# Reading a spectrum and an image together

A rough surface can be measured in two ways. Scattering gives the amplitude of its waves, one wavelength at a time. Height images, averaged over many scans, give $G(r)$, the mean-square height difference between points a distance $r$ apart. The two are linked by a sum over all waves:

$$G(r)\propto\int_0^\infty k\,S(k)\,[1-J_0(kr)]\,dk$$

Here $k$ is $2\pi$ over the wavelength, $S$ is the mean-square wave amplitude, and the Bessel function $J_0$ averages over wave directions.

The figure compares two linear growth models, both starting flat. In the "model", material arrives with uncorrelated noise and surface diffusion helps to smooth it. The "twin" has no surface diffusion, but its noise is correlated over 20 nm. Their parameters are chosen so that both end with the same surface statistics.

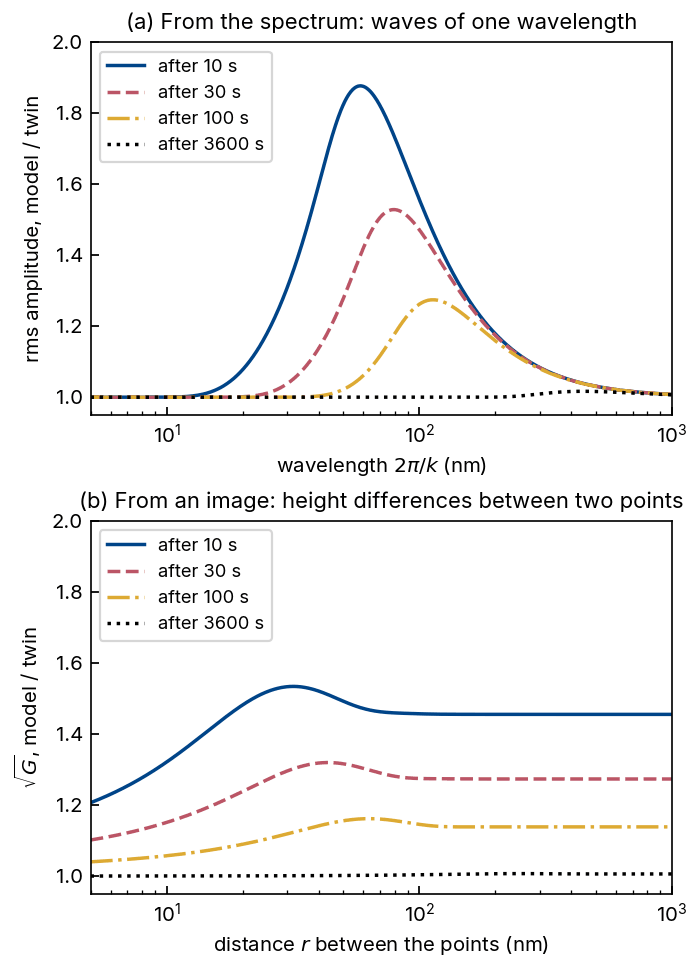

## From panel (a) to panel (b)

**Start with the flanks in (a).** On the left, the ratio is 1 because short waves have already relaxed to the shared final state. On the right, it returns towards 1 because long waves do not resolve the 20 nm correlation. The difference lives in between, and the hump moves right as longer waves relax.

**Now square the ratios.** Since $1-J_0$ is never negative, the squared ratio in (b) is a weighted average of the squared ratios in (a), each wave weighted by its share of the twin's $G$. An average cannot exceed its largest member, so each peak in (b) sets a lower limit on the peak of the same colour in (a). The averaged $G$ alone therefore guarantees that some wavelength differs at least that much.

**Compare the left edges.** At 5 nm, the blue curve in (a) lies at 1, while in (b) it is already near 1.2. That excess must come from waves longer than about 12 nm, where blue leaves the baseline in (a). Two points 5 nm apart sit on the slopes of those longer waves.

**Compare the right edges.** In (b) the curves level off instead of returning to 1. Heights at distant points are independent, so $G$ becomes twice the total mean-square roughness, with every wavelength included. Square the dashed plateau: after 30 s, the model has about 1.6 times the twin's mean-square roughness.

## Matching the peaks

For each colour, divide the peak wavelength in (a) by the peak distance in (b). The first three curves all give a little under 2. A wave contributes most when the points are slightly more than half a wavelength apart, roughly crest to trough. The exact factor depends on the weights, so use it to find the matching region, not to convert one axis into the other.

For an experiment, the dash-dotted pair is a safer guide than the blue one: at the model's growth rate, a 10 s film is only 2 nm thick, and islands may invalidate both smooth-surface descriptions.